\section*{Problem: ammonia conversion in a heated flow tube}

Ammonia, diluted with nitrogen to a mole fraction $y_0=0.5$, flows through a heated cylindrical tube and decomposes by
\begin{equation}
\mathrm{NH_3}\;\longrightarrow\;\tfrac12\,\mathrm{N_2}+\tfrac32\,\mathrm{H_2}.
\label{eq:rxn}
\end{equation}
The data are:
\begin{itemize}
\item inner diameter $D=30$ mm and heated length $L=500$ mm;
\item reactor temperature $T=1100$ K and pressure $p=50000$ Pa;
\item total inlet flow $Q_s=15$ standard cm$^3$/s, where ``standard'' means the volume at $T_s=273.15$ K and $p_s=101325$ Pa;
\item ammonia mole fraction at the exit $y=0.25$, counted over all gases present.
\end{itemize}

The model rests on these premises. The gas is ideal and the flow steady. Temperature and pressure are uniform in the heated volume. Composition and velocity are uniform over each cross-section, and there is no mixing along the axis (plug flow). The reaction is irreversible, runs in the heated volume alone, and consumes $k\,c_A$ moles of ammonia per unit volume and time, where $c_A$ is the ammonia concentration and $k$ a constant at fixed $T$ and $p$.

Find
\begin{enumerate}
\item[(a)] the conversion $X$ at the exit;
\item[(b)] the rate constant $k$;
\item[(c)] the time $t$ that a slice of gas spends in the heated volume;
\item[(d)] the exit conversion $X'$ after the inlet flow is halved, with $T$, $p$, $y_0$ and the tube unchanged.
\end{enumerate}

\section*{Solution, as comments in the margin}

Each comment is headed by the phrase or formula that it explains.

\paragraph{``Conversion $X$.''}
Conversion counts molecules, not fractions. With $F_A$ the molar flow of ammonia and $F_{A0}$ its inlet value,
\begin{equation}
F_A=F_{A0}(1-X).
\label{eq:X}
\end{equation}
The mole fraction falls for two reasons: ammonia disappears, and the products add to the total. The next two comments separate these effects.

\paragraph{``Fractional volume increase $\varepsilon$.''}
Let $F_{T0}$ be the total inlet molar flow, so that $F_{A0}=y_0F_{T0}$. At conversion $X$, reaction (\ref{eq:rxn}) gives the molar flows
\begin{align}
F_{\mathrm{NH_3}}&=F_{T0}\,y_0(1-X),\nonumber\\
F_{\mathrm{N_2}}&=F_{T0}\left[(1-y_0)+\tfrac12y_0X\right],\nonumber\\
F_{\mathrm{H_2}}&=F_{T0}\,\tfrac32y_0X.
\label{eq:flows}
\end{align}
Their sum is
\begin{equation}
F_T=F_{T0}(1+\varepsilon X),\qquad \varepsilon=y_0\,\delta,\qquad \delta=\tfrac12+\tfrac32-1=1.
\label{eq:eps}
\end{equation}
Here $\delta$ is the net gain in moles per mole of ammonia consumed. Writing the reaction as $2\,\mathrm{NH_3}\to\mathrm{N_2}+3\,\mathrm{H_2}$ leaves $\delta$ unchanged, because the gain of two moles is then divided by two moles of ammonia. At fixed $T$ and $p$ the volume flow is proportional to $F_T$, so
\begin{equation}
Q=Q_0(1+\varepsilon X),
\label{eq:Q}
\end{equation}
with $Q_0$ the inlet volume flow at reactor temperature and pressure. Pure ammonia would double its volume at full conversion. Dilution to one half reduces the increase to $\varepsilon=0.50$.

\paragraph{``Exit mole fraction $y$.''}
Dividing the first line of (\ref{eq:flows}) by (\ref{eq:eps}) gives
\begin{equation}
y=\frac{y_0(1-X)}{1+\varepsilon X}
\quad\Longrightarrow\quad
X=\frac{y_0-y}{y_0+\varepsilon y}.
\label{eq:yX}
\end{equation}
The second form follows on multiplying out, $y+\varepsilon yX=y_0-y_0X$, and collecting the terms in $X$. The data give
\begin{equation}
X=\frac{0.5-0.25}{0.5+0.50\times 0.25}=0.400.
\end{equation}
This answers (a). The relative drop in mole fraction, $1-y/y_0=0.500$, is larger than the conversion, because it includes the dilution by the products.

\paragraph{``Diluted to one half in nitrogen.''}
Nitrogen is both diluent and product. With $y_0=\tfrac12$ and $\varepsilon=\tfrac12$, its mole fraction is
\begin{equation}
y_{\mathrm{N_2}}=\frac{\tfrac12+\tfrac14X}{1+\tfrac12X}=\frac12
\label{eq:N2}
\end{equation}
at every conversion. The reason is that the added gas is itself half nitrogen in the net count: each mole of ammonia consumed raises the total by one mole and the nitrogen by half a mole. A reading of the nitrogen fraction therefore carries no information about $X$ in this mixture. Ammonia and hydrogen share the other half, and (\ref{eq:flows}) predicts an exit hydrogen fraction of $0.250$, which together with the ammonia fraction $0.25$ makes up that half.

\paragraph{``$\tau_0$ is volume over inlet flow.''}
The inlet flow must be expressed at reactor conditions. The molar flow is the same in both descriptions, so $p_sQ_s/T_s=pQ_0/T$ and
\begin{equation}
Q_0=Q_s\,\frac{T}{T_s}\,\frac{p_s}{p}
=15\ \mathrm{cm^3/s}\times\frac{1100\ \mathrm{K}}{273.15\ \mathrm{K}}\times\frac{101325\ \mathrm{Pa}}{50000\ \mathrm{Pa}}
=122\ \mathrm{cm^3/s}.
\end{equation}
The heated volume is
\begin{equation}
V=\frac{\pi D^2L}{4}=\frac{\pi\,(30\ \mathrm{mm})^2\,(500\ \mathrm{mm})}{4}=353\ \mathrm{cm^3},
\end{equation}
and hence
\begin{equation}
\tau_0=\frac{V}{Q_0}=\frac{353\ \mathrm{cm^3}}{122\ \mathrm{cm^3/s}}=2.89\ \mathrm{s}.
\end{equation}
Putting $Q_s$ in place of $Q_0$ would make $\tau_0$ too large, and $k$ too small, by the factor $Q_0/Q_s=8.16$.

\paragraph{``First-order decomposition.''}
A steady balance on a thin slice of volume $dV$ sets the loss of ammonia flow equal to its consumption:
\begin{equation}
-\,dF_A=k\,c_A\,dV,\qquad c_A=\frac{F_A}{Q}=\frac{F_{A0}(1-X)}{Q_0(1+\varepsilon X)}.
\label{eq:bal}
\end{equation}
The concentration is molar flow over the \emph{local} volume flow, and this is where the expansion enters the rate. The balance is written for $F_A$ and not for $c_A$, because $c_A$ would fall along the tube through expansion as well as through reaction. Since $-dF_A=F_{A0}\,dX$, the factor $F_{A0}$ cancels:
\begin{equation}
\frac{k}{Q_0}\,dV=\frac{1+\varepsilon X}{1-X}\,dX.
\label{eq:ode}
\end{equation}

\paragraph{``$k\tau_0=(1+\varepsilon)\ln\frac{1}{1-X}-\varepsilon X$.''}
Write the numerator of (\ref{eq:ode}) as $1+\varepsilon X=(1+\varepsilon)-\varepsilon(1-X)$. Then
\begin{equation}
\frac{1+\varepsilon X}{1-X}=\frac{1+\varepsilon}{1-X}-\varepsilon .
\end{equation}
Integrating from the inlet, where $V=0$ and $X=0$, to the exit gives
\begin{equation}
k\tau_0=(1+\varepsilon)\ln\frac{1}{1-X}-\varepsilon X .
\label{eq:law}
\end{equation}
With the numbers of this problem,
\begin{equation}
k\tau_0=1.5\,\ln\frac{1}{1-0.400}-0.50\times0.400=0.566,
\end{equation}
\begin{equation}
k=\frac{0.566}{2.89\ \mathrm{s}}=0.196\ \mathrm{s^{-1}}.
\end{equation}
This answers (b). The value belongs to the model and to the given exit fraction; it is not a compiled property of ammonia. It also carries a convention: $k$ refers to moles of ammonia consumed. If the rate were counted in events of $2\,\mathrm{NH_3}\to\mathrm{N_2}+3\,\mathrm{H_2}$, the constant would be half as large.

\paragraph{``Why the term $-\varepsilon X$?''}
Expand the logarithm in (\ref{eq:law}) for $0\le X<1$:
\begin{equation}
k\tau_0=X+(1+\varepsilon)\left(\frac{X^2}{2}+\frac{X^3}{3}+\cdots\right).
\label{eq:series}
\end{equation}
The term $-\varepsilon X$ cancels the linear part of $\varepsilon\ln[1/(1-X)]$. The expansion thus first appears at order $X^2$, as it must: at the inlet no product has formed, and the initial slope $dX/d(k\tau_0)=1$ cannot depend on $\varepsilon$.

\paragraph{``Residence time.''}
The quantity $\tau_0$ is not the time that the gas spends in the tube when $\varepsilon\neq0$. A slice crosses the volume $dV$ in the time $dt=dV/Q$. With (\ref{eq:Q}) and (\ref{eq:ode}),
\begin{equation}
dt=\frac{dV}{Q_0(1+\varepsilon X)}=\frac{dX}{k(1-X)}
\quad\Longrightarrow\quad
t=\frac1k\ln\frac{1}{1-X}.
\label{eq:t}
\end{equation}
The factor $1+\varepsilon X$ has cancelled. For an observer who moves with the slice, the number of ammonia molecules decays exponentially, whatever the slice does to its volume. The expansion acts through the speed of the slice and hence through the time available. Numerically,
\begin{equation}
t=\frac{\ln[1/(1-0.400)]}{0.196\ \mathrm{s^{-1}}}=2.60\ \mathrm{s},
\end{equation}
which answers (c). A bound checks it. The flow rises from $Q_0$ to $Q_0(1+\varepsilon X)$ along the tube, so $t$ must lie between $V/[Q_0(1+\varepsilon X)]=2.41$ s and $\tau_0=2.89$ s, and it does.

\paragraph{``Could one use $k\tau_0=\ln[1/(1-X)]$?''}
That is (\ref{eq:law}) with $\varepsilon=0$. Two versions of this shortcut err in opposite directions here. With the correct conversion it gives $0.177$ s$^{-1}$, which is too small, because it credits the gas with the time $\tau_0$ instead of the shorter $t$. With $y/y_0$ in place of $1-X$ it gives $0.240$ s$^{-1}$, which is too large, because the dilution by products is booked as reaction.

\paragraph{``Halve the flow.''}
Halving $Q_s$ halves $Q_0$ and doubles $\tau_0$; $k$ and $\varepsilon$ stay as they are. The new value of the left side of (\ref{eq:law}) is $K'=2k\tau_0=1.13$. The right side rises steadily from zero without bound as $X$ goes from 0 to 1, since its derivative $(1+\varepsilon X)/(1-X)$ is positive, so there is exactly one solution. To write it in closed form, set $u=1-X'$ and $b=\varepsilon/(1+\varepsilon)$. Equation (\ref{eq:law}) becomes
\begin{equation}
\ln u-b\,u=-\frac{K'+\varepsilon}{1+\varepsilon}.
\end{equation}
Exponentiate and multiply by $-b$:
\begin{equation}
(-bu)\,e^{-bu}=-b\,\exp\!\left(-\frac{K'+\varepsilon}{1+\varepsilon}\right).
\end{equation}
The Lambert function $W$ solves $We^{W}=z$. Because $0<u\le1$ and $0<b<1$, the quantity $-bu$ lies between $-1$ and 0, which selects the principal branch $W_0$:
\begin{equation}
X'=1+\frac1b\,W_0\!\left[-b\,\exp\!\left(-\frac{K'+\varepsilon}{1+\varepsilon}\right)\right]=0.617.
\label{eq:W}
\end{equation}
This answers (d).

\paragraph{``Does twice $\tau_0$ square the surviving fraction?''}
It would at constant volume, giving $1-(1-X)^2=0.640$. The result (\ref{eq:W}) is smaller, and the reason can be seen without solving anything. By (\ref{eq:law}), $X$ depends on the ratio $V/Q_0$, so halving the flow is equivalent to joining a second, equal tube to the first at the original flow. The gas enters the second tube already expanded and expands further there. It therefore spends less time in the second tube than in the first, and by (\ref{eq:t}) a larger fraction of the ammonia survives the second passage.

The plot below shows the conversion from (\ref{eq:law}) against $k\tau_0$ for three fixed values of the expansion, $\varepsilon=0$, 0.50 and 1. The curves leave the origin with a common slope and then separate, the conversion being lower the more the gas expands. The vertical lines mark the original and the halved flow of this problem, at which the middle curve passes through $X=0.400$ and $X'=0.617$.

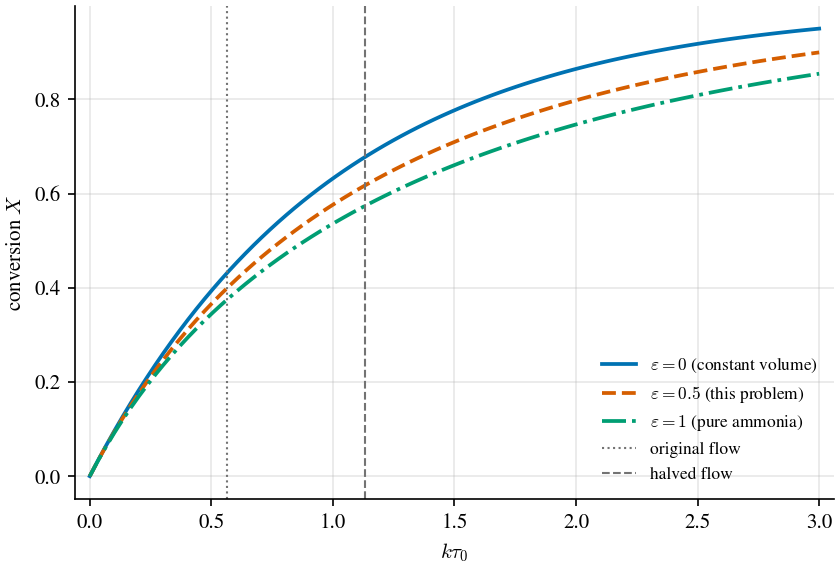

\paragraph{Answers.}
(a) $X=0.400$; (b) $k=0.196$ s$^{-1}$; (c) $t=2.60$ s; (d) $X'=0.617$.